# Two peaks from one sheath: ion energy splitting at high frequency

**Student:** An ion crosses a sheath and hits the electrode. The sheath voltage oscillates between $\bar V-V_{\rm rf}$ and $\bar V+V_{\rm rf}$. So the ion energies should fill the range from $e(\bar V-V_{\rm rf})$ to $e(\bar V+V_{\rm rf})$, whatever the ion's mass.

**Lecturer:** That would follow if the voltage stood still during the crossing. We want the opposite limit, so let me fix the premises.

1. The sheath has a fixed width $s$. The coordinate $x$ runs from the plasma edge, $x=0$, to the electrode, $x=s$.
2. Relative to the plasma edge the potential is $-V(t)(x/s)^{4/3}$, with $V(t)=\bar V+V_{\rm rf}\sin\omega t$ and $0<V_{\rm rf}<\bar V$. Here $V_{\rm rf}$ is an amplitude, not a peak-to-peak value.
3. Ions have mass $M$ and charge $+e$, with $e>0$. They make no collisions in the sheath and start from rest at $x=0$.
4. The crossing takes many radio-frequency periods: $\omega\tau_i\gg1$, where $\tau_i$ is the crossing time in the mean voltage $\bar V$.
5. Arrivals at the electrode are spread evenly over the phase of the voltage. This premise is needed for the shape of the distribution, not for the energy of an ion that arrives at a given phase.

The force is $e$ times the field, so

$$M\ddot x=\frac{4eV(t)}{3s}\left(\frac{x}{s}\right)^{1/3}. \tag{1}$$

## The mean crossing

**Student:** I object already. At $x=0$ the field vanishes and the ion is at rest. It stays there forever.

**Lecturer:** Staying there does solve equation (1). It isn't the sole solution: in the mean voltage, the orbit found below also starts from rest at $x=0$. The usual uniqueness theorem doesn't forbid this, because it needs a bounded slope, and the slope of $(x/s)^{1/3}$ is infinite at $x=0$. Premise 3 therefore has to say more: we take the solution that leaves $x=0$ at the moment of entry.

For constant voltage $\bar V$, energy conservation gives

$$\dot x=v_0\left(\frac{x}{s}\right)^{2/3},\qquad v_0=\sqrt{\frac{2e\bar V}{M}}.$$

The crossing time is then finite:

$$\tau_i=\int_0^s\frac{dx}{v_0(x/s)^{2/3}}=\frac{3s}{v_0}=3s\sqrt{\frac{M}{2e\bar V}}. \tag{2}$$

Stopping the integral at $x$ instead of $s$ gives the orbit, $x=s(t/\tau_i)^3$ for entry at $t=0$.

**Student:** The cube suggests a better coordinate.

**Lecturer:** Yes. Let the ion enter at time $t_0$ and define

$$T=\frac{t-t_0}{\tau_i},\quad \frac{x}{s}=y^3,\quad w=\frac{dy}{dT},\quad r=\frac{V_{\rm rf}}{\bar V},\quad \Omega=\omega\tau_i .$$

The phase of the voltage is $\theta=\omega t=\Omega T+\varphi$, where $\varphi=\omega t_0$ is the entry phase. In the mean voltage the orbit is simply $y=T$, with $w=1$.

Insert this in equation (1). The prefactor becomes $4e\bar V\tau_i^2/(3Ms^2)=6$ by equation (2), so

$$\frac{d^2(y^3)}{dT^2}=6y\,(1+r\sin\theta).$$

The left side is $6yw^2+3y^2\,dw/dT$. Dividing by $3y$ leaves

$$y\frac{dw}{dT}=2\left(1+r\sin\theta-w^2\right). \tag{3}$$

The speed is $\dot x=(s/\tau_i)\,3y^2w=v_0y^2w$. At the electrode $y=1$, so the impact energy is

$$E=\tfrac12Mv_0^2w_f^2=e\bar V\,w_f^2, \tag{4}$$

where the index $f$ marks the moment of impact.

## The work done by the oscillating field

**Student:** Now you'll average over the oscillation, find $w_f=1$, and lose the splitting.

**Lecturer:** The average gives the centre. The splitting sits in the next order, $1/\Omega$, so we need the work done on the ion. Differentiate $y^4w^2$ and use equation (3):

$$\frac{d}{dT}\left(y^4w^2\right)=4y^3w^3+2y^4w\frac{dw}{dT}=4y^3w\,(1+r\sin\theta). \tag{5}$$

Since $4y^3w=d(y^4)/dT$, the integral of equation (5) from entry to impact is

$$w_f^2=1+r\int_0^{T_f}4y^3w\,\sin\theta\,dT. \tag{6}$$

This still contains the full orbit. No expansion has been made.

**Student:** But you don't know the full orbit.

**Lecturer:** We need bounds on it and its value at the end. The force points toward the electrode throughout, because $r<1$, so $y$ increases. Equation (5) then says that $y^4w^2$ grows at a rate between $(1-r)$ and $(1+r)$ times the growth rate of $y^4$. Both start at zero, hence

$$1-r\le w^2\le1+r. \tag{7}$$

So $w$ stays bounded, and the crossing ends at some $T_f\le1/\sqrt{1-r}$, however large $\Omega$ is.

Now integrate equation (6) by parts, using $\sin\theta=-\frac1\Omega\,\frac{d}{dT}\cos\theta$. The boundary term at entry vanishes because $y=0$ there:

$$w_f^2=1-\frac{4r}{\Omega}w_f\cos\theta_f+\frac r\Omega\int_0^{T_f}\cos\theta\,\frac{d(4y^3w)}{dT}\,dT. \tag{8}$$

**Student:** The last term has the same prefactor $1/\Omega$. You can't drop it just because a cosine oscillates. The derivative contains the acceleration, and the acceleration oscillates too. Their product could have an average.

**Lecturer:** Then let's look at the product. With equation (3),

$$\frac{d(4y^3w)}{dT}=12y^2w^2+4y^3\frac{dw}{dT}=4y^2w^2+8y^2+8ry^2\sin\theta.$$

Multiply by $\cos\theta$. The dangerous piece is $8ry^2\sin\theta\cos\theta=4ry^2\sin2\theta$. The field and the cosine are a quarter period apart, so their product has no constant part. What remains is

$$\int_0^{T_f}\left[\left(4y^2w^2+8y^2\right)\cos\theta+4ry^2\sin2\theta\right]dT .$$

**Student:** And $w$ itself contains oscillations. Multiplying $w^2$ by $\cos\theta$ might bring a constant back.

**Lecturer:** Integrate by parts once more, and that worry is settled. Each oscillating factor yields another $1/\Omega$, provided that the functions in front have bounded derivatives. They do:

$$\frac{d(y^2)}{dT}=2yw,\qquad \frac{d(y^2w^2)}{dT}=4yw(1+r\sin\theta)-2yw^3.$$

The second expression follows from equation (3). By the bounds (7), and since $y\le1$, both are bounded by constants that don't depend on $\Omega$. The boundary terms are bounded as well. The remaining integral is therefore of order $1/\Omega$, and its contribution to equation (8) is of order $1/\Omega^2$.

Equation (8) also shows that $w_f=1+O(1/\Omega)$. Replacing $w_f$ by 1 in the cosine term changes the result in order $1/\Omega^2$. With equation (4),

$$E=e\bar V-\frac{4eV_{\rm rf}}{\omega\tau_i}\cos\theta_f+O\!\left(\frac1{\Omega^2}\right), \tag{9}$$

at fixed $\bar V$ and fixed $r<1$.

## The splitting

**Student:** So the energy follows the cosine, although the voltage follows the sine. An ion that lands at maximum voltage gets just the mean energy?

**Lecturer:** To this order, yes. The oscillating part of the velocity is the time integral of the oscillating force, so it lags the force by a quarter period.

If all arrival phases occur, the cosine runs from $-1$ to $1$. The energies span a full width

$$\Delta E=\frac{8eV_{\rm rf}}{\omega\tau_i}.$$

Write $\tau_{\rm rf}=2\pi/\omega$ for the period and insert equation (2):

$$\boxed{\Delta E=\frac4\pi\,eV_{\rm rf}\frac{\tau_{\rm rf}}{\tau_i}=\frac{8eV_{\rm rf}}{3\omega s}\sqrt{\frac{2e\bar V}{M}}}\tag{10}$$

**Student:** I'd like to get the $8/3$ without your coordinate $y$.

**Lecturer:** Take the field at the electrode. Its oscillating part exerts a force of amplitude $4eV_{\rm rf}/(3s)$. Integrated over time, that force gives a velocity of amplitude $4eV_{\rm rf}/(3sM\omega)$. Adding a small velocity $v_1$ to $v_0$ changes the kinetic energy by $Mv_0v_1$ to first order. The energy amplitude is thus $4eV_{\rm rf}v_0/(3s\omega)$, and twice this is equation (10). The factor $4/3$ is the slope of $(x/s)^{4/3}$ at the electrode, in units of $1/s$.

**Student:** Then a uniform field would give a different prefactor?

**Lecturer:** The same velocity estimate with the field $V(t)/s$ has slope factor 1 in place of $4/3$, and the width becomes $2eV_{\rm rf}v_0/(\omega s)$. The potential profile in premise 2 is therefore part of the result.

At fixed $\bar V$, $V_{\rm rf}$ and $s$, equation (10) gives

$$\Delta E\propto\frac{1}{\omega\sqrt M}.$$

The centre $e\bar V$ doesn't contain the mass. Your first guess gave a full width $2eV_{\rm rf}$; equation (10) multiplies that by $4/(\omega\tau_i)$.

## Why there are two peaks

**Student:** So far you have a width. Where do the peaks come from?

**Lecturer:** From the turning points of the cosine. Premise 5 says that a fraction $d\theta_f/(2\pi)$ of the ions arrives in the phase interval $d\theta_f$. Each energy inside the range is reached at two phases per period, so the normalized distribution $f(E)$ obeys

$$f(E)=\frac{2}{2\pi}\left|\frac{d\theta_f}{dE}\right|=\frac1\pi\,\frac{2}{\Delta E\,|\sin\theta_f|}.$$

By equation (9), $\cos\theta_f=-2(E-e\bar V)/\Delta E$ to leading order. Therefore

$$f(E)=\frac{2}{\pi\Delta E}\left[1-\left(\frac{2(E-e\bar V)}{\Delta E}\right)^2\right]^{-1/2},\qquad |E-e\bar V|<\frac{\Delta E}2. \tag{11}$$

It diverges at both ends, $E=e\bar V\pm\Delta E/2$, and these are the two peaks. Equation (10) is the distance between them.

**Student:** An infinite peak sounds like infinitely many ions.

**Lecturer:** The divergence is an inverse square root, which is integrable. Count the ions in the central half of the range, where $|\cos\theta_f|<1/2$. That condition holds for one third of all phases. The two outer quarters of the range share the other two thirds.

## Even entry is not even arrival

**Student:** Premise 5 bothers me. I'd rather assume that ions enter at a steady rate. With many periods per crossing, doesn't an even arrival follow?

**Lecturer:** Let's test it to first order in $r$. Put $y=T+r\eta$ in equation (3). The terms linear in $r$ give $T\eta''+4\eta'=2\sin\theta$, where primes are derivatives with respect to $T$. Multiplied by $T^3$ this reads $(T^4\eta')'=2T^3\sin\theta$, so

$$\eta(1)=\int_0^1\frac{2}{T^4}\int_0^T u^3\sin(\Omega u+\varphi)\,du\,dT=\frac23\int_0^1(1-u^3)\sin(\Omega u+\varphi)\,du.$$

The second form comes from exchanging the order of integration. One integration by parts gives

$$\eta(1)=\frac{2\cos\varphi}{3\Omega}+O\!\left(\frac1{\Omega^2}\right).$$

The ion reaches $y=1$ at $T_f=1-r\eta(1)$ to first order in $r$. For large $\Omega$ its arrival phase is

$$\theta_f=\Omega T_f+\varphi=\Omega+\varphi-\frac{2r}3\cos\varphi. \tag{12}$$

**Student:** The shift in crossing time goes like $1/\Omega$, but the phase multiplies it by $\Omega$. It survives!

**Lecturer:** Right. For steady entry the density of arrival phases is proportional to $d\varphi/d\theta_f=1-(2r/3)\sin\varphi$, to first order in $r$. A higher frequency doesn't remove this modulation. It disappears for $r\to0$. That's why even arrival is a premise of its own in equation (11).

**Student:** Does the splitting suffer as well?

**Lecturer:** Not in this order. When $\varphi$ advances by $2\pi$, so does $\theta_f$ in equation (12), and every arrival phase still occurs. The ends of the energy range stay where equation (9) puts them.

## O⁺ and O₂⁺ in one sheath

**Student:** Give me numbers for two ions in the same sheath.

**Lecturer:** Take O⁺ and O₂⁺ at a frequency of 13.56 MHz. For a model sheath I assume a mean voltage of 200 V, an oscillating amplitude of 50 V and a width of 10 mm. For the ion masses I use the neutral masses, 15.999 amu and 31.998 amu. Both ions carry one charge, and both move in the same prescribed potential.

The period is 73.7 ns. Equations (2) and (10) then give:

| Quantity | O⁺ | O₂⁺ |
|---|---|---|
| $v_0$ (km/s) | 49.1 | 34.7 |
| $\tau_i$ (ns) | 611 | 864 |
| $\omega\tau_i$ | 52.0 | 73.6 |
| $\Delta E$ (eV) | 7.69 | 5.43 |
| lower peak (eV) | 196.16 | 197.28 |
| upper peak (eV) | 203.84 | 202.72 |

**Student:** Before I trust the expansion, what if you keep $\omega\tau_i$ finite?

**Lecturer:** Put the mean orbit $y=T$ into the work integral (6), which keeps the first order in $V_{\rm rf}$. Integrating numerically for O⁺ and taking the full range over all arrival phases gives 7.68 eV. This agrees with 7.69 eV from equation (10) to within one per cent.

Toward low frequency the curves for O⁺ and O₂⁺ merge at your first guess, $2eV_{\rm rf}$, while toward high frequency they fall and the heavier ion has the narrower range. Plotted is the full energy range from this first-order work integral against frequency, with the mean voltage fixed at 200 V, the amplitude at 50 V and the sheath width at 10 mm. Equation (10), drawn for O⁺, lies far too high on the low-frequency side and joins the integral on the high-frequency side.

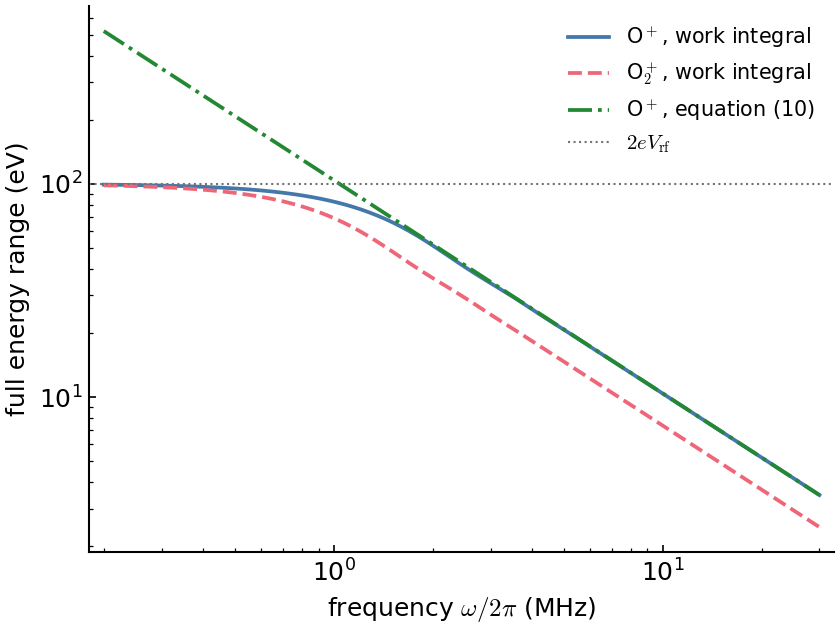

**Student:** And my objection about steady entry?

**Lecturer:** In this model $2r/3$ equals 0.167. That is the first-order relative modulation of the arrival density if the ions enter steadily. With premise 5 in place of steady entry, each species follows equation (11).

**Student:** So the total spectrum has four peaks around one common centre, with the O⁺ pair outside and the O₂⁺ pair inside.

**Lecturer:** Yes. The mass ratio is 2, so the O⁺ splitting is $\sqrt2$ times the O₂⁺ splitting. The heavier ion spends more periods in the sheath, and its energy is modulated less.